Dirac plasmon and interaction-renormalised Drude weight

Student: A uniform field pushes on the total momentum, and electron-electron forces conserve it. So why should interactions change the plasmon of a doped Dirac sheet at long wavelength?

Lecturer: Your argument needs the current to be proportional to the momentum. A Dirac electron has velocity v k̂, whatever the length of its wavevector, so that proportionality is missing here. Let me state the premises, and then we calculate.

The sheet has Dirac bands ±ħvk with four flavours (two spins, two valleys). It is electron-doped, clean and at zero temperature. It lies in a medium of constant, isotropic, lossless permittivity ε. Retardation and interband absorption are left out, and the frequency satisfies vq ≪ ω ≪ 2E_F/ħ. I write K for a wavevector, k for its length and k̂ for its direction. The electron charge is −e, units are SI, and waves vary as exp(iqx − iωt).

Student: Start with the plasmon, then. What do you need from the electrons?

Lecturer: Their Drude weight D, defined by the response to the total electric field:

σ(ω) = iD/(πω).   (1)

A charge wave of sheet density ρ creates a potential φ exp(−q|z|). Gauss's law at the sheet gives 2ε₀εqφ = ρ. Continuity gives ωρ = qj, and the current is j = σE = −iqσφ. Eliminate j and φ:

1 = −iqσ/(2ε₀εω).

Inserting (1),

ω² = Dq/(2πε₀ε).   (2)

In Gaussian units this reads ω² = 2Dq/ε.

Student: And D for interacting electrons?

Lecturer: Use Landau's kinetic equation without collisions. Let n₀ be the equilibrium occupation, δn its change, v_K the quasiparticle velocity and f the Landau interaction. The long-range Hartree field is already part of E, so f excludes it. With Σ a sum over wavevectors and flavours per unit area, the linear equation is

∂δn/∂t + v_K·∇_r[δn + δ(ε_K − ε_F) Σ′ f δn′] − (e/ħ)E·∇_K n₀ = 0.

Sum it over K. The field term is a total derivative and drops out, and what is left is charge continuity. It identifies the current:

j = −e Σ v_K[δn + δ(ε_K − ε_F) Σ′ f δn′].

Since f is symmetric in its two arguments, we can exchange the labels in the second term. A quasiparticle at the Fermi circle then carries the particle current

J = v*k̂(1 + F₁).   (3)

Here v* is the quasiparticle velocity at k_F, and N* = 2k_F/(πħv*) is the density of states. The convention is N*f(θ) = F₀ + 2F₁cos θ + ..., with f averaged over flavours. F₁ is therefore the spin- and valley-symmetric parameter, often written F₁ˢ.

Student: Equation (3) gives the current per quasiparticle. You still need their number.

Lecturer: For a uniform field the gradient term vanishes, and

δn = (ie/ħω)E·∇_K n₀ = −(ie/ħω)(E·k̂)δ(k − k_F).

Multiply by −eJ and integrate over four flavours. The angular integral of cos²θ is π, so

j = (ie²/ħω) v*(1 + F₁) · 4k_Fπ/(4π²) · E.

Comparison with (1) gives

D = e²k_F v*(1 + F₁)/ħ.   (4)

Luttinger's theorem fixes k_F = √(πn) for a Fermi liquid of electron density n. Without interactions v* = v and F₁ = 0. With E_F = ħvk_F,

D₀ = e²E_F/ħ²,   D/D₀ = (v*/v)(1 + F₁).   (5)

Since D₀ grows as √n, the non-interacting plasmon obeys ω ∝ n^(1/4) q^(1/2).

Student: Then I can rephrase my objection. Perhaps v* rises, F₁ falls, and the product in (5) stays at one.

Lecturer: We can test that to first order in the interaction V. The band spinors are (1, ±exp(iφ_K))/√2, with φ_K the angle of K. The squared overlap of two states at relative angle θ is

O₊ = (1 + cos θ)/2 within a band,   O₋ = (1 − cos θ)/2 between bands.

The valence band is filled out to a circular cutoff k′ = Λ. At first order the energy is the mean energy in a state of given occupations. Its derivative with respect to one occupation is the quasiparticle energy, here with the exchange term:

ε(K) = ħvk − ∫_{k′<k_F} V O₊ − ∫_{k′<Λ} V O₋.   (6)

Each integral carries d²K′/(4π²), and V depends on |K − K′|. The Hartree term of the uniform sheet is cancelled by the neutralising background. A second derivative gives f = −V O₊ between electrons of the same flavour and zero between different flavours.

Student: For bare Coulomb forces that f blows up in the forward direction, so F₁ is infinite.

Lecturer: So begin with a softened interaction, V = e²/(2ε₀ε√(Q² + s²)), where Q = |K − K′| and s > 0. We let s go to zero after v* and F₁ have been combined. From the definition of F₁,

ħv*F₁ = −A,   A = (k_F/4π²)∫dθ V O₊ cos θ,   (7)

with both wavevectors on the Fermi circle and θ running from 0 to 2π.

For v* we need the radial derivative of (6). Take one exchange integral with occupation n′ and overlap O. Because ∇V = −∇′V, integration by parts gives

k̂·∇(−∫ n′OV) = −∫ V O k̂·∇′n′ − ∫ V n′ k̂·(∇ + ∇′)O.   (8)

The first term comes from the edge of the occupied disc. The second exists because the overlap depends on direction.

Student: What is that second term for our overlaps?

Lecturer: Moving K along its own direction leaves cos θ unchanged. Moving K′ along k̂ changes cos θ at the rate sin²θ/k′. Hence

k̂·(∇ + ∇′)O± = ± sin²θ/(2k′).

At an edge, k̂·∇′n′ = −cos θ δ(k′ − edge). Define

S(a,b) = (1/8π²)∫ₐᵇ dk′ ∫dθ V sin²θ,
B = (Λ/4π²)∫dθ V O₋ cos θ, taken at k′ = Λ.

The conduction electrons contribute A − S(0,k_F) to ħv*, and the valence electrons contribute B + S(0,Λ). Altogether

ħv* = ħv + A + B + S(k_F,Λ).   (9)

Add (7):

ħv*(1 + F₁) = ħv + B + S(k_F,Λ).   (10)

Student: So A does cancel! That was my point.

Lecturer: It was, and it covers one part of the answer. For a single parabolic band of mass m with overlap one, the terms S and B are absent. The same steps then give v*(1 + F₁) = ħk_F/m, the value without interactions. In the Dirac sheet the turning of the spinor leaves S(k_F,Λ), and the filled valence band leaves B. Self-energy and vertex terms no longer cancel completely.

Student: Does the remainder survive when s goes to zero?

Lecturer: Yes. The forward singularity 1/|K − K′| in S is multiplied by sin²θ, and the integral converges. Introduce

α = e²/(4πε₀εħv),   V = 2παħv/|K − K′|,

and x = k′/k_F. Then

S/(ħv) = (α/4π)∫₁^{Λ/k_F} dx ∫dθ sin²θ/√(1 + x² − 2x cos θ).   (11)

For large x the inverse root is 1/x + cos θ/x² + O(1/x³). The first term gives π/x after the angular integral, and the second gives zero. So S/(ħv) contains (α/4) ln(Λ/k_F), and the rest converges to αc₀ as Λ/k_F grows. With u = 1/x,

c₀ = (1/4π)∫₀¹ (du/u) ∫dθ sin²θ [1/√(1 + u² − 2u cos θ) − 1].   (12)

The bracket divided by u is the u-derivative of −ln[1 − u cos θ + √(1 + u² − 2u cos θ)]. Integration over u therefore leaves

c₀ = −(1/4π)∫dθ sin²θ ln[sin(θ/2)(1 + sin(θ/2))].

In the same limit V at the cutoff tends to 2παħv/Λ, so

B/(ħv) → (α/4π)∫dθ cos θ(1 − cos θ) = −α/4.   (13)

Put (11) to (13) into (10) and divide by ħv:

D/D₀ = 1 + α[¼ ln(Λ/k_F) + C] + O(α²),   C = c₀ − ¼ = −0.267.   (14)

This holds for Λ ≫ k_F. The logarithm is the announced term (α/4) ln(Λ/k_F), and αC is the O(α) remainder for a circular cutoff.

Student: If I choose a cutoff twice as large, your answer changes. How can that be a Drude weight?

Lecturer: The bare velocity v belongs to a given cutoff, so the pair (v, Λ) defines the model. Doubling Λ at fixed v defines another model, with (α/4) ln 2 added to D/D₀. For two densities n₁ and n₂ in one model, Λ and C drop out:

(D/D₀)₁ − (D/D₀)₂ = (α/8) ln(n₂/n₁), to first order in α.

The lower density has the larger enhancement. Interactions therefore also modify the n^(1/4) law, because (2) becomes

ω = √[D₀q/(2πε₀ε)] · √(D/D₀).   (15)

Student: Put in numbers for graphene between hBN layers, probed by a near-field infrared tip.

Lecturer: We take a density of 10¹² cm⁻² and a photon energy of 30 meV. The rest are assumed model parameters: v = 10⁶ m/s, a constant permittivity ε = 4 standing for the hBN surroundings, and Λ = 10 nm⁻¹.

First, the Fermi circle. k_F = √(πn) = 0.177 nm⁻¹, and E_F = ħvk_F = 117 meV.

Second, the coupling and the logarithm. α = 0.547 and ln(Λ/k_F) = 4.03.

Third, the Drude weight. Equation (14), cut off after first order, gives D/D₀ = 1.41.

The density n is varied in this plot of the first-order D/D₀, with v = 10⁶ m/s and ε = 4 held fixed, for Λ = 10 nm⁻¹ and for twice that cutoff. Both lines fall as n rises, but they stay above the non-interacting value 1 over the range shown. Doubling Λ lifts the line without changing its slope.

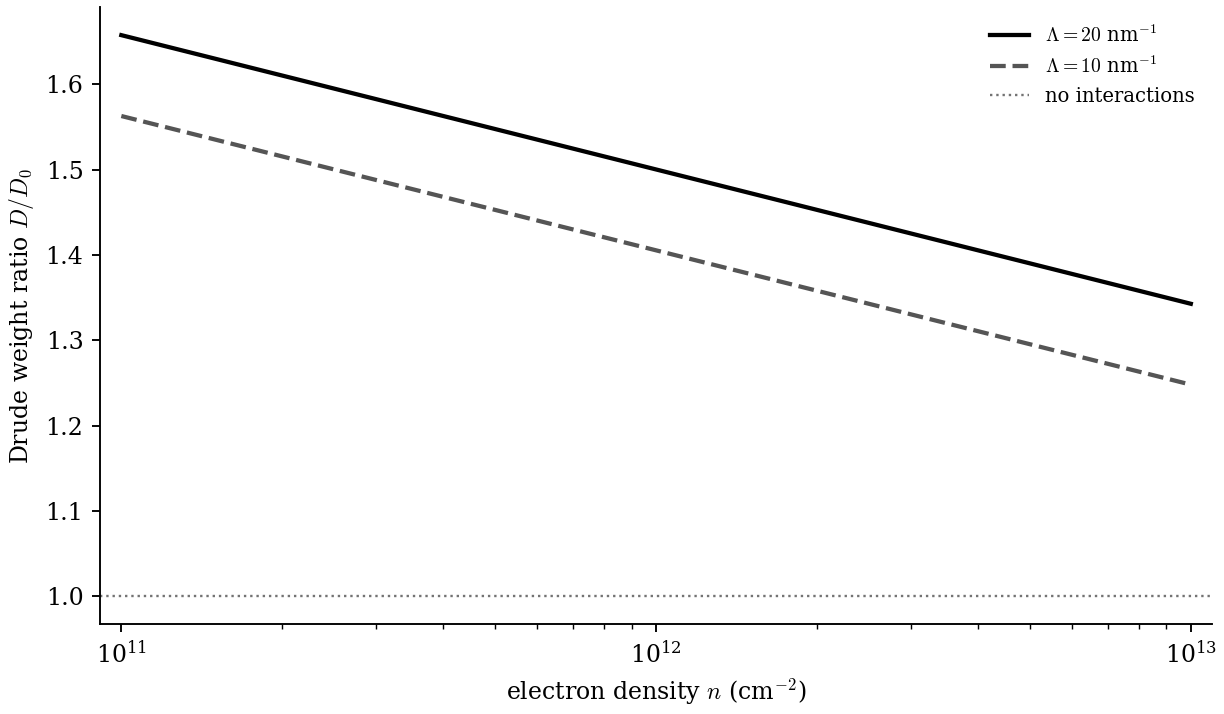

Fourth, the plasmon wavelength. Solve (2) for q and set λ = 2π/q:

λ = D/(ε₀εω²).

Without the correction, λ₀ = 586 nm. With it, λ = 824 nm.

Student: And are the premises on frequency respected?

Lecturer: In the corrected case vq/ω = 0.167 and ħω/(2E_F) = 0.129. Both are below one fifth.

Student: So at fixed frequency the wavelength grows by the factor D/D₀. At fixed wavevector the frequency grows by its square root, 1.19.

Lecturer: Yes, by (2) and (15). These are first-order values of the model with the assumed v, ε and Λ. The enhancement comes from S(k_F,Λ), the part of the exchange that momentum conservation does not remove.